# How does a step-free Si(111) terrace respond to a changed bath?

**Setting.** An exactly oriented, step-free Si(111) terrace etches in 25 wt% tetramethylammonium hydroxide (TMAH) at 70 °C. We model the terrace as unbounded, so a layer can be removed only by pits that nucleate on it and spread sideways.

**Question.** Starting from this state, what happens to the etch rate $R$ if one of these changes is made?

- **A.** The pit nucleation rate doubles; the step speed stays the same.
- **B.** The step speed halves; the nucleation rate stays the same.
- **C.** An additive quadruples the nucleation rate and halves the step speed.
- **D.** The bath is heated to 80 °C at fixed composition.
- **E.** The pits are equilateral triangles of one common orientation instead of circles. Each edge advances along its normal at the old step speed.

Predict the sign first, then calculate the size.

## The result you need

Let $I$ be the number of pits nucleated per area and time, $v$ the speed at which a pit's radius grows, and $h$ the layer height. Nucleation is random, uniform and steady, and pits start with zero radius.

Expose a complete layer at $t=0$. A point survives to time $t$ if no pit born at an earlier time $u$ lies within the distance $v(t-u)$. The expected number of such pits is

$$\int_0^t I\,\pi v^2(t-u)^2\,du=\frac{\pi I v^2t^3}{3}.$$

This count includes fictitious births inside existing pits. They do no harm, because a pit born inside a larger circle growing at the same speed stays inside it. Poisson statistics then give the surviving fraction

$$U(t)=\exp\left(-\frac{\pi I v^2t^3}{3}\right).$$

The mean removal time is the integral of the survival probability:

$$\tau=\int_0^\infty U\,dt=\Gamma(4/3)\left(\frac{\pi I v^2}{3}\right)^{-1/3}.$$

The single-layer estimate treats each layer as if it were exposed all at once, and defines $R=h/\tau$:

$$R=\frac{h}{\Gamma(4/3)}\left(\frac{\pi I v^2}{3}\right)^{1/3}.$$

For circular pits at fixed $h$, a prime marking the changed state, this means

$$\frac{R'}{R}=\left(\frac{I'}{I}\right)^{1/3}\left(\frac{v'}{v}\right)^{2/3}.$$

## Reason first

**A: faster, but less than twice as fast.** Suppose the removal time were halved. The exponent in $U$ would gain a factor 2 from $I$ and lose a factor 8 from $t^3$. The layer would not be finished to the same degree, so the time must shrink by less than half.

**B: slower, but more than half as fast.** At time $2t$, a pit born at $2u$ has the radius $\tfrac{v}{2}(2t-2u)=v(t-u)$, which a pit born at $u$ had at time $t$ before the change. After twice the original time, the pits therefore have the same distribution of radii as before, and on average twice as many have been born. The exponent is doubled, so the removal time grows by less than a factor 2.

**C: no change.** At equal age each pit has a quarter of the area, but there are four times as many pits. The product $Iv^2$ is the same.

**D: faster.** Nucleation and step motion both have positive barriers in the model below, so both speed up. The rate ratio is a weighted geometric mean of their two ratios and lies between them.

**E: faster.** The triangle contains the circle of radius $vt$ that touches its three edges. Each pit therefore covers more area at equal age.

## Then calculate

The model uses these assumed parameters at 70 °C: $h=$ 0.3 nm, $I=$ 10⁻⁴ nm⁻² s⁻¹ and $v=$ 20 nm/s. They give $\tau=$ 2.57 s and $R=$ 0.117 nm/s.

**Temperature.** Take $I\propto e^{-E_n/k_BT}$ and $v\propto e^{-E_s/k_BT}$, with temperature-independent prefactors and $h$. The apparent activation energy is then

$$E_a=-\frac{d\ln R}{d(1/k_BT)}=\frac{E_n+2E_s}{3}.$$

With assumed barriers $E_n=$ 0.8 eV and $E_s=$ 0.5 eV, $E_a=$ 0.600 eV. For absolute temperatures $T$ and $T'$, obtained by adding 273.15 K to the Celsius readings,

$$\frac{R'}{R}=\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T'}\right)\right].$$

Heating multiplies $I$ by 2.15 and $v$ by 1.61; the rate ratio in the table lies between these factors.

**Pit shape.** An equilateral triangle with inscribed radius $vt$ has area $3\sqrt3\,(vt)^2$. Equally oriented convex pits obey the same survival argument, so $\pi$ is replaced by $3\sqrt3$:

$$\frac{R'}{R}=\left(\frac{3\sqrt3}{\pi}\right)^{1/3}.$$

| Change | $R'/R$ | New rate (nm/s) |
|---|---:|---:|
| A: $I$ doubled | 1.26 | 0.147 |
| B: $v$ halved | 0.630 | 0.0735 |
| C: $I$ quadrupled, $v$ halved | 1 | 0.117 |
| D: heated to 80 °C | 1.78 | 0.207 |
| E: triangular pits | 1.18 | 0.138 |

Among the accelerating changes, D has the largest effect in this model, followed by A and then E. The ratios for A, B, C and E do not depend on the assumed values of $h$, $I$ and $v$. The ratio for D depends on the assumed barriers through $E_a$.

A freshly exposed layer disappears soonest after change D, then A, then E, while B delays its removal and C leaves the curve of the unchanged state as it was. Plotted is the surviving fraction $U(t)$, starting from $I=$ 10⁻⁴ nm⁻² s⁻¹ and $v=$ 20 nm/s at 70 °C, with $E_n=$ 0.8 eV and $E_s=$ 0.5 eV for the heated bath. The area under each curve is the mean removal time $\tau$, so a smaller area means a higher etch rate.

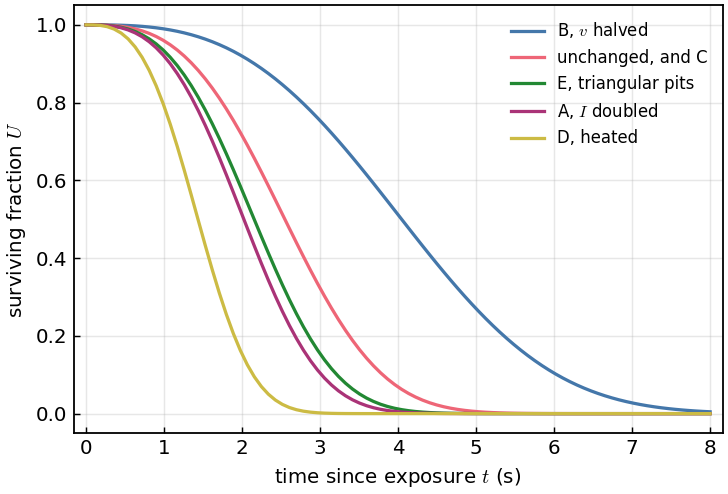

